\section*{Current-sheet inductance of a square spiral}

\subsection*{Model}

A planar spiral of $n$ turns is represented by $n$ closed concentric squares with parallel sides, each carrying the current $I$ in the same sense. The premises, in SI units, are:
\begin{itemize}
\item the currents are prescribed and the fields are magnetostatic;
\item the turns have zero thickness, and there are no leads, crossovers or other conductors;
\item all space has the permeability $\mu_0$.
\end{itemize}
The inductance $L$ is defined by the magnetic energy $LI^2/2$. With outer side $d_{\rm out}$ and inner side $d_{\rm in}$, the mean side, fill ratio and radial width of the winding are
\begin{equation}
d_{\rm avg}=\frac{d_{\rm out}+d_{\rm in}}{2},\qquad
\rho=\frac{d_{\rm out}-d_{\rm in}}{d_{\rm out}+d_{\rm in}},\qquad
W=\rho\,d_{\rm avg}.
\end{equation}

The smallest model has one current pattern: $nI$ is spread uniformly over the width $W$. The diagonals cut this annulus into four trapezoidal sheets, each with the sheet current $nI/W$ parallel to its outer edge. The current lines are closed squares, and those with sides between $a$ and $a+da$ carry $nI\,da/(d_{\rm out}-d_{\rm in})$. If $M(a,b)$ is the mutual inductance of two such squares, the energy gives
\begin{equation}\label{eq:avg}
L=\frac{n^2}{(d_{\rm out}-d_{\rm in})^2}
\int_{d_{\rm in}}^{d_{\rm out}}\!\int_{d_{\rm in}}^{d_{\rm out}}M(a,b)\,da\,db .
\end{equation}

\subsection*{Two concentric square filaments}

Put $s=(a+b)/2$ and $t=|a-b|/2$. Take two parallel segments of lengths $a$ and $b$, a distance $h$ apart, with their midpoints on a common perpendicular. Neumann's formula gives their partial mutual inductance as
\begin{equation}
\frac{\mu_0}{4\pi}\int_{-a/2}^{a/2}\!\int_{-b/2}^{b/2}
\frac{dy\,dx}{\sqrt{(x-y)^2+h^2}}
=\frac{\mu_0}{2\pi}\,[G(s,h)-G(t,h)],
\end{equation}
where $G(u,h)=u\operatorname{arsinh}(u/h)-\sqrt{u^2+h^2}$ is even in $u$ and satisfies $\partial_u^2G=(u^2+h^2)^{-1/2}$.

Perpendicular sides contribute zero, because Neumann's integrand contains the scalar product of the line elements. Each side of one square sees a parallel current at $h=t$ and an antiparallel current at $h=s$. Summing over the four sides,
\begin{equation}
M=\frac{2\mu_0}{\pi}\,m,\qquad m=G(s,t)-G(t,t)-G(s,s)+G(t,s).
\end{equation}
With $R=\sqrt{s^2+t^2}$, $\lambda=\operatorname{arsinh}1=\ln(1+\sqrt2)$ and $\kappa=\sqrt2-\lambda=0.5328$, this is
\begin{equation}\label{eq:m}
m=s\operatorname{arsinh}\frac{s}{t}+t\operatorname{arsinh}\frac{t}{s}-2R+\kappa\,(s+t).
\end{equation}

\subsection*{The four sheets in closed form}

Equation~\eqref{eq:avg} calls for a function $\Phi(a,b)$ with $D\Phi=m$, where $D=\partial_a\partial_b=\tfrac14(\partial_s^2-\partial_t^2)$. Define
\begin{equation}
\begin{aligned}
U_1&=2st\left(s\operatorname{arsinh}\frac{t}{s}-t\operatorname{arsinh}\frac{s}{t}\right), & U_2&=abR,\\
U_3&=\sqrt2\left(a^3\operatorname{arsinh}\frac{b}{a}+b^3\operatorname{arsinh}\frac{a}{b}\right), & U_4&=s^3-t^3 .
\end{aligned}
\end{equation}
With $X=s^2t^2/R^3$, differentiation for $a\ne b$ gives
\begin{equation}
\begin{aligned}
DU_1&=s\operatorname{arsinh}\frac{s}{t}+t\operatorname{arsinh}\frac{t}{s}-\tfrac52R+2X, & DU_2&=\tfrac74R+X,\\
DU_3&=5R-4X, & DU_4&=\tfrac32(s+t).
\end{aligned}
\end{equation}
The terms in $X$ cancel, and those in $R$ add to $-2R$, in the combination
\begin{equation}\label{eq:Phi}
\Phi(a,b)=U_1-\tfrac23U_2+\tfrac13U_3+\tfrac23\kappa\,U_4 .
\end{equation}
This function is symmetric and homogeneous of degree 3. On the diagonal,
\begin{equation}
\Phi(a,a)=\phi_0a^3,\qquad \phi_0=\tfrac23(\sqrt2-1)(1+\lambda)=0.5195.
\end{equation}
The first derivatives of $\Phi$ are continuous at $a=b$, and the logarithmic singularity of $m$ there is integrable. The integral of $m$ over a rectangle is therefore the alternating sum of $\Phi$ at its corners. For the square domain of Eq.~\eqref{eq:avg} this sum is $\phi_0(d_{\rm out}^3+d_{\rm in}^3)-2\Phi(d_{\rm out},d_{\rm in})$. Inserting $d_{\rm out}=d_{\rm avg}(1+\rho)$ and $d_{\rm in}=d_{\rm avg}(1-\rho)$ gives, for $0<\rho\le1$,
\begin{equation}\label{eq:closed}
L=\frac{2\mu_0n^2d_{\rm avg}}{\pi}\,F(\rho),\qquad
F(\rho)=\frac{\phi_0(1+3\rho^2)-\Phi(1+\rho,1-\rho)}{2\rho^2}.
\end{equation}
For the filled square, $\Phi(2,b)\to0$ as $b\to0$, so $F(1)=2\phi_0$.

\subsection*{The general formula: expansion in the fill ratio}

For small $t/s$, Eq.~\eqref{eq:m} becomes
\begin{equation}\label{eq:mser}
m=s\left[\ln\frac{2s}{t}+\kappa-2\right]+\kappa t+\frac{t^2}{4s}-\frac{t^4}{96s^3}+O(t^6/s^5).
\end{equation}
Write $s=d_{\rm avg}(1+\rho\sigma)$ and $t=d_{\rm avg}\rho\tau$. Equation~\eqref{eq:avg} is then a uniform average over the triangle $\tau\ge0$, $|\sigma|+\tau\le1$. Terms odd in $\sigma$ average to zero, and the required moments are
\begin{equation}
\begin{gathered}
\langle\ln\tau\rangle=-\tfrac32,\qquad \langle\tau\rangle=\tfrac13,\qquad
\langle\sigma^2\rangle=\langle\tau^2\rangle=\tfrac16,\\
\langle\sigma^4\rangle=\langle\tau^4\rangle=\tfrac1{15},\qquad
\langle\sigma^2\tau^2\rangle=\tfrac1{90}.
\end{gathered}
\end{equation}
The even part of $(1+\rho\sigma)\ln(1+\rho\sigma)$ is $\rho^2\sigma^2/2+\rho^4\sigma^4/12+O(\rho^6)$. Averaging Eq.~\eqref{eq:mser} gives $F=\langle m\rangle/d_{\rm avg}$ order by order:
\begin{itemize}
\item logarithm and constant: $\ln(2/\rho)+\tfrac32+\kappa-2$;
\item coefficient of $\rho$: $\kappa\langle\tau\rangle=\kappa/3$;
\item coefficient of $\rho^2$: $\langle\sigma^2\rangle/2+\langle\tau^2\rangle/4=1/8$;
\item coefficient of $\rho^4$: $c_4=\langle\sigma^4\rangle/12+\langle\sigma^2\tau^2\rangle/4-\langle\tau^4\rangle/96=0.00764$.
\end{itemize}
Hence
\begin{equation}\label{eq:series}
F=F_{\rm s}+c_4\rho^4+O(\rho^6),\qquad
F_{\rm s}=\ln\frac{2e^{\kappa-1/2}}{\rho}+\frac{\kappa}{3}\rho+\frac{\rho^2}{8}.
\end{equation}
Keeping $F_{\rm s}$ gives the current-sheet formula
\begin{equation}\label{eq:result}
\boxed{\,L_{\rm s}=\frac{2\mu_0n^2d_{\rm avg}}{\pi}
\left[\ln\bigl(2.07/\rho\bigr)+0.18\,\rho+\tfrac18\rho^2\right].}
\end{equation}
All values of $F_{\rm s}$ and $L_{\rm s}$ below use the unrounded coefficients of Eq.~\eqref{eq:series}.

\begin{center}
\begin{tabular}{cccc}
\hline
$\rho$ & $F$, closed form & $F_{\rm s}$ & $(F-F_{\rm s})/\rho^4$\\
\hline
$1/5$ & 2.37596 & 2.37595 & 0.00771\\
$1/2$ & 1.53970 & 1.53919 & 0.00811\\
$4/5$ & 1.17493 & 1.17122 & 0.00906\\
$1$ & 1.03905 & 1.02860 & 0.01045\\
\hline
\end{tabular}
\end{center}
As $\rho\to0$ the last column tends to $c_4=0.00764$. At $\rho=1$ the series lies 1.0\% below the closed form.

\subsection*{Two turns with a gap}

The smallest winding with a gap has two turns, each a uniform strip of width $w=(W-g)/2$, separated by $g$. The four edges are squares of sides
\begin{equation}
e_0=d_{\rm in},\qquad e_1=d_{\rm avg}-g,\qquad e_2=d_{\rm avg}+g,\qquad e_3=d_{\rm out}.
\end{equation}
Each element of the $2\times2$ inductance matrix is the average of $M$ over a square domain of side $2w$ in the $(a,b)$ plane. With $\Phi_{ij}=\Phi(e_i,e_j)$ from Eq.~\eqref{eq:Phi} and turn 1 the inner one, the corner rule gives
\begin{equation}
\begin{aligned}
L_{11}&=\frac{\mu_0}{2\pi w^2}\,(\Phi_{00}+\Phi_{11}-2\Phi_{01}),\\
L_{22}&=\frac{\mu_0}{2\pi w^2}\,(\Phi_{22}+\Phi_{33}-2\Phi_{23}),\\
L_{12}&=\frac{\mu_0}{2\pi w^2}\,(\Phi_{13}+\Phi_{02}-\Phi_{03}-\Phi_{12}).
\end{aligned}
\end{equation}
Both turns carry $I$, so
\begin{equation}\label{eq:two}
L_{\rm two}=L_{11}+L_{22}+2L_{12}.
\end{equation}

At $g=0$ we have $e_1=e_2$ and $w=W/2$. The terms containing the shared edge cancel, leaving
\begin{equation}
L_{\rm two}=\frac{2\mu_0}{\pi W^2}\,(\Phi_{00}+\Phi_{33}-2\Phi_{03}),
\end{equation}
which is Eq.~\eqref{eq:closed} with $n=2$. The gapless two-turn model thus reproduces the sheet result identically, including the factor $n^2$.

For any gap, Eq.~\eqref{eq:closed} applied to one turn of mean side $d_i$ gives $L_{ii}=(2\mu_0d_i/\pi)F(w/d_i)$. As $w\to0$ at fixed $d_{\rm in}$ and $d_{\rm out}$, $L_{ii}$ grows like $\ln(d_i/w)$, while $L_{12}$ tends to the finite value $M(d_{\rm in},d_{\rm out})$. Since $L_{\rm s}$ does not depend on $g$, the difference $L_{\rm two}-L_{\rm s}$ grows without bound in this limit.

\subsection*{Numbers: a filter coil on a glass interposer}

Model a two-turn copper spiral on glass by the premises above, with the assumed sides $d_{\rm out}=400\,\mu$m and $d_{\rm in}=260\,\mu$m and the assumed gaps $g=10$, $30$ and $50\,\mu$m (all three assumed). Both copper and glass are assigned the permeability $\mu_0$, and the results are those of the model.

Here $d_{\rm avg}=330\,\mu$m, $W=70\,\mu$m and $\rho=0.212$. The current-sheet formula gives $L_{\rm s}=2.450$~nH, which is 6.7 parts per million below the closed form~\eqref{eq:closed}. Equation~\eqref{eq:two} gives:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$g$ ($\mu$m) & $w$ ($\mu$m) & $L_{11}$ (nH) & $L_{22}$ (nH) & $L_{12}$ (nH) & $L_{\rm two}$ (nH) & $L_{\rm two}/L_{\rm s}-1$ (\%)\\
\hline
10 & 30 & 0.699 & 0.963 & 0.385 & 2.433 & $-0.7$\\
30 & 20 & 0.757 & 1.119 & 0.320 & 2.516 & $2.7$\\
50 & 10 & 0.870 & 1.371 & 0.274 & 2.789 & $13.9$\\
\hline
\end{tabular}
\end{center}
The deviation changes sign, so Eq.~\eqref{eq:result} is neither an upper nor a lower bound for a winding with gaps. At each of the three gaps, the error from smearing the current over the gap is more than 100 times the error from truncating the series.

How far does the two-turn inductance depart from the current-sheet formula as the gap opens? The plot shows $L_{\rm two}/L_{\rm s}-1$ against $g$ at fixed $d_{\rm out}=400\,\mu$m and $d_{\rm in}=260\,\mu$m, with the three tabulated gaps marked. The deviation starts near zero, passes through a shallow negative minimum, changes sign at $g\approx18\,\mu$m and then rises ever more steeply as the strips narrow.

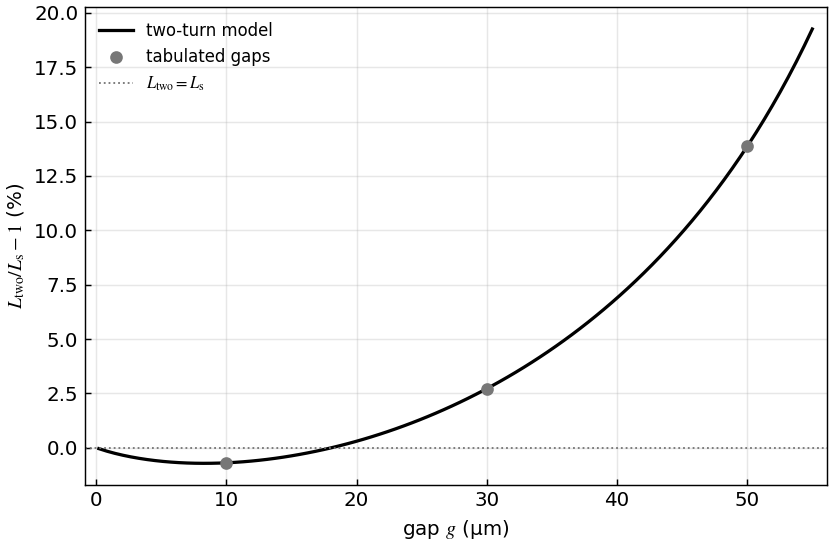

For a filter resonator at $f_0=1$~GHz, assume that the current keeps its prescribed distribution and that the coil is a lossless lumped inductor without self-capacitance. The capacitance chosen from the current-sheet formula is
\begin{equation}
C=\frac{1}{(2\pi f_0)^2L_{\rm s}}=10.3\ \text{pF}.
\end{equation}
With this capacitor the two-turn model resonates at $f_0\sqrt{L_{\rm s}/L_{\rm two}}$, which is 1.003~GHz for $g=10\,\mu$m and 0.937~GHz for $g=50\,\mu$m.